# Level-shift error of projection-based embedding

Dear colleague,

When HCl adsorbs on a germanium dimer cluster, the energy of an embedded calculation depends on the level shift $\mu$ that keeps the active electrons out of the frozen orbitals. I derive this dependence for DFT-in-DFT embedding, where the same density functional describes the active region A and the environment B. The result, for each spin, is that the reported energy lies below the full Kohn–Sham energy by $2\sum_{ab}F_{ba}^2/\mu$ to leading order.

## Premises and conventions

1. The basis is finite, and the orbitals are real and orthonormal. The energy $E[\gamma^\alpha,\gamma^\beta]$ is a function of the two spin density matrices. It is three times continuously differentiable near the converged solution, also for symmetric matrices that are not projectors. The Fock (Kohn–Sham) matrix is its derivative:
$$dE=\sum_\sigma \mathrm{tr}\,(F^\sigma d\gamma^\sigma).$$

2. A full calculation on the whole cluster has converged to the energy $E_0$. Its occupied orbitals are divided into active orbitals $a$ and environment orbitals $b$; the virtual orbitals are $v$. For each spin the density matrix is $\gamma_A+\gamma_B$, with $\gamma_A=\sum_a|a\rangle\langle a|$ and $\gamma_B=\sum_b|b\rangle\langle b|$. Convergence means $F_{va}=F_{vb}=0$. The second variation of $E$ under occupied–virtual rotations is positive definite.

3. In the embedded calculation $\gamma_B$ stays frozen. A new active projector $\tilde\gamma_A$, of the same rank as $\gamma_A$, makes the following function stationary:
$$\mathcal L_\mu=E[\tilde\gamma_A+\gamma_B]+\mu\sum_\sigma\mathrm{tr}\,(P_B\tilde\gamma_A),\qquad P_B=\gamma_B .$$
The active orbitals therefore obey the eigenvalue problem of $F[\tilde\gamma_A+\gamma_B]+\mu P_B$. I follow the solution that tends to $\gamma_A$ as $\mu\to\infty$.

4. The reported energy omits the penalty: $E(\mu)=E[\tilde\gamma_A+\gamma_B]$.

Matrix elements $F_{ba}=\langle b|F|a\rangle$ without further label are those of the converged full calculation. Spin labels are suppressed, and sums run over both spins unless I say "per spin".

## Why the coupling $F_{ba}$ matters

The full calculation sets no condition on $F_{ba}$. If $a$ changes to $a+\theta b$ and $b$ changes to $b-\theta a$, the first-order changes of $\gamma_A$ and $\gamma_B$ cancel, so the total density matrix and the energy do not respond to first order.

In the embedded calculation $b$ is frozen. The same change of $a$ now alters the total density matrix by $\theta(|b\rangle\langle a|+|a\rangle\langle b|)$, and the energy by $2\theta F_{ba}$. A nonzero $F_{ba}$ thus drives the active orbitals into the environment, and the penalty opposes it.

## Step 1: parametrise the active orbitals

Write the new active orbitals, before orthonormalisation, as
$$|\tilde a\rangle=|a\rangle+\sum_b\theta_{ba}|b\rangle+\sum_v\kappa_{va}|v\rangle .$$
Every projector of the right rank sufficiently near $\gamma_A$ has this form. Stack $\theta$ and $\kappa$ into one matrix $X$. The overlap matrix of the $\tilde a$ is $1+X^TX$, so
$$\tilde\gamma_A=\begin{pmatrix}1\\X\end{pmatrix}(1+X^TX)^{-1}\begin{pmatrix}1&X^T\end{pmatrix}.$$
Expanding the inverse gives the active–active block $1-X^TX$, the off-diagonal block $X$ and the remaining diagonal block $XX^T$, with corrections of fourth, third and fourth order respectively. The penalty is therefore
$$\mu\sum\mathrm{tr}\,(P_B\tilde\gamma_A)=\mu\sum_{ab}\theta_{ba}^2+\mu\,O(X^4).$$

## Step 2: expand the energy

The first-order change of the density matrix is the off-diagonal block and its transpose. Since $F_{va}=0$,
$$E[\tilde\gamma_A+\gamma_B]=E_0+2\sum_{ab}F_{ba}\theta_{ba}+Q(\theta,\kappa)+O(X^3).$$
The quadratic form $Q$ collects the normalisation terms and the response of the Fock matrix to the changed density.

One property of $Q$ is needed. For $\theta=0$ the active orbitals mix with virtual orbitals alone and stay orthogonal to every $b$. Then $\tilde\gamma_A+\gamma_B$ is a projector that the full calculation could also have reached. The second derivative $H=\partial^2Q/\partial\kappa^2$ is thus a diagonal block of the full second variation, and by premise 2 it is positive definite.

## Step 3: solve for large level shift

Put $\varepsilon=1/\mu$, $\theta=\varepsilon t$ and $\kappa=\varepsilon k$. Then
$$\mathcal L_\mu-E_0=\varepsilon\sum_{ab}\left(2F_{ba}t_{ba}+t_{ba}^2\right)+\varepsilon^2Q(t,k)+O(\varepsilon^3).$$
Differentiate with respect to $t$ and divide by $\varepsilon$; differentiate with respect to $k$ and divide by $\varepsilon^2$:
$$2F_{ba}+2t_{ba}+O(\varepsilon)=0,\qquad Hk+Ct+O(\varepsilon)=0,$$
where $C$ is the mixed second derivative of $Q$. At $\varepsilon=0$ these equations have the single solution $t_{ba}=-F_{ba}$, $k=H^{-1}CF_{BA}$, where $F_{BA}$ is the list of the $F_{ba}$. Their Jacobian at $\varepsilon=0$ is block triangular with diagonal blocks $2$ and $H$, so it is invertible. The implicit function theorem then continues the solution to small $\varepsilon$, with $t$ and $k$ changing by $O(\varepsilon)$. Hence
$$\boxed{\theta_{ba}=-\frac{F_{ba}}{\mu}+O(\mu^{-2})},\qquad \kappa_{va}=O(\mu^{-1}).$$

The virtual orbitals enter with amplitudes of at most order $1/\mu$. They have no first-order term in the energy, so their contribution to it is $O(\mu^{-2})$.

## Step 4: the energy without the penalty

Insert $\theta$ and $\kappa$ into the expansion of Step 2. The linear term is $-2\sum F_{ba}^2/\mu$, and $Q$ is $O(\mu^{-2})$:
$$\boxed{E(\mu)=E_0-\frac{2}{\mu}\sum_\sigma\sum_{ab}\left(F^\sigma_{ba}\right)^2+O(\mu^{-2})}$$
Per spin the lowering is $2\sum_{ab}F_{ba}^2/\mu$. For a closed shell both spins contribute equally, and with spatial orbitals $a$, $b$ the total is $4\sum_{ab}F_{ba}^2/\mu$. As $\mu\to\infty$, $E(\mu)$ tends to $E_0$.

The penalty itself is $+\sum F_{ba}^2/\mu$ to this order, so the penalised function behaves as
$$\mathcal L_\mu=E_0-\frac1\mu\sum F_{ba}^2+O(\mu^{-2}).$$
Its error is half that of the reported energy. Comparing the penalty with the error of $E(\mu)$ gives a correction that you can evaluate from a single embedded run:
$$E_0=E(\mu)+2\mu\sum_\sigma\mathrm{tr}\,(P_B\tilde\gamma_A)+O(\mu^{-2}).$$

An energy below $E_0$ does not contradict the minimum property of the full solution. The population of the environment orbitals is $\mathrm{tr}\,P_B(\tilde\gamma_A+\gamma_B)=N_B+\mathrm{tr}\,P_B\tilde\gamma_A$ per spin. Whenever the mixing is nonzero, this exceeds $N_B$, the largest population that $N_B$ orbitals can hold under the Pauli principle. The embedded density matrix then lies outside the set over which the full calculation minimises.

## Check on two orbitals

Take one $a$, one $b$, one spin and a fixed Fock matrix, with $f=F_{ba}$ and $\Delta=F_{bb}-F_{aa}$. Let $\mu+\Delta>0$ and $R=\sqrt{(\mu+\Delta)^2+4f^2}$. Relative to $F_{aa}$, the lower eigenvalue of $F+\mu P_B$ is
$$\ell(\mu)=\tfrac12(\mu+\Delta-R).$$
By the Hellmann–Feynman theorem, $d\ell/d\mu$ is the population of $b$ in the active orbital. Subtracting the penalty gives
$$E(\mu)-E_0=\ell-\mu\frac{d\ell}{d\mu}=-\frac{2f^2}{R}+\frac{\Delta}{2}\left(1-\frac{\mu+\Delta}{R}\right)=-\frac{2f^2}{\mu}+\frac{3\Delta f^2}{\mu^2}+O(\mu^{-3}).$$
The first term is the general result.

The plot below shows the two-orbital energies against the level shift, with $\Delta=|f|$ held fixed. The reported energy lies below $E_0$ and approaches the leading-order curve as $\mu$ grows. The penalised function lies closer to $E_0$, and adding twice the penalty to the reported energy removes most of its error.

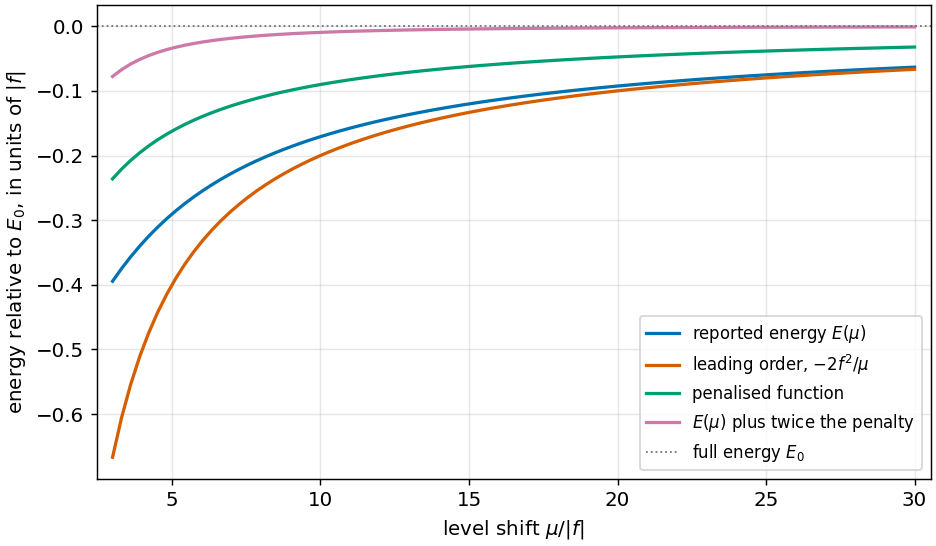

## HCl at a germanium dimer cluster

Consider a closed-shell model cluster in which each of the two dimer atoms has two back bonds to the layer below. The four back-bond orbitals form B. After dissociative adsorption, the active orbitals that couple to B are the Ge–Ge dimer bond $\sigma$, the Ge–H bond and the Ge–Cl bond. The model sets the coupling of all other active orbitals to B to zero.

The couplings are assumed parameters of the model:

| Active orbital | Back bonds it couples to | Assumed $\lvert F_{ba}\rvert$ (eV) |
|---|---|---|
| Ge–H bond | 2, on its own Ge atom | 1.2 |
| Ge–Cl bond | 2, on its own Ge atom | 1.5 |
| dimer $\sigma$ | 4 | 1.0 |
| dimer $\pi$, clean cluster | 4 | 0.8 |

The clean cluster has the active orbitals $\sigma$ and $\pi$, with the same $\sigma$ coupling as after adsorption. The sums of squares over spatial orbitals are
$$S_{\rm ads}=2f_{\rm H}^2+2f_{\rm Cl}^2+4f_\sigma^2,\qquad S_{\rm clean}=4f_\sigma^2+4f_\pi^2,$$
which gives 11.4 eV² and 6.56 eV².

With a level shift of 20000 eV, the leading error $-4S/\mu$ is −2.28 meV for the adsorbed state and −1.31 meV for the clean cluster. The isolated HCl molecule has no environment and hence no level-shift error. For the adsorption energy $E_{\rm ads}=E({\rm adsorbed})-E({\rm clean})-E({\rm HCl})$ the $\sigma$ terms cancel:
$$\delta E_{\rm ads}=-\frac{4}{\mu}\left(2f_{\rm H}^2+2f_{\rm Cl}^2-4f_\pi^2\right).$$
This is −0.964 meV, so in this model the finite level shift makes adsorption appear too strong.

A diagonalisation tests these values. Hold the Fock matrix fixed, assume diagonal elements of −9 eV for the active orbitals and −11 eV for the back bonds, and set the other off-diagonal elements to zero. The sum of the lowest eigenvalues of $\lambda F+\mu P_B$, one for each active orbital, has at $\lambda=1$ a derivative equal to the energy without the penalty, per spin. This gives −2.28 meV for the adsorbed state and −0.964 meV for the adsorption energy. Both agree with the leading-order values within one part in a thousand.

To bring the leading error of the model's adsorption energy down to 0.1 meV, you would set $\mu=4(S_{\rm ads}-S_{\rm clean})/|\delta E_{\rm ads}|$, which is 1.93 × 10⁵ eV.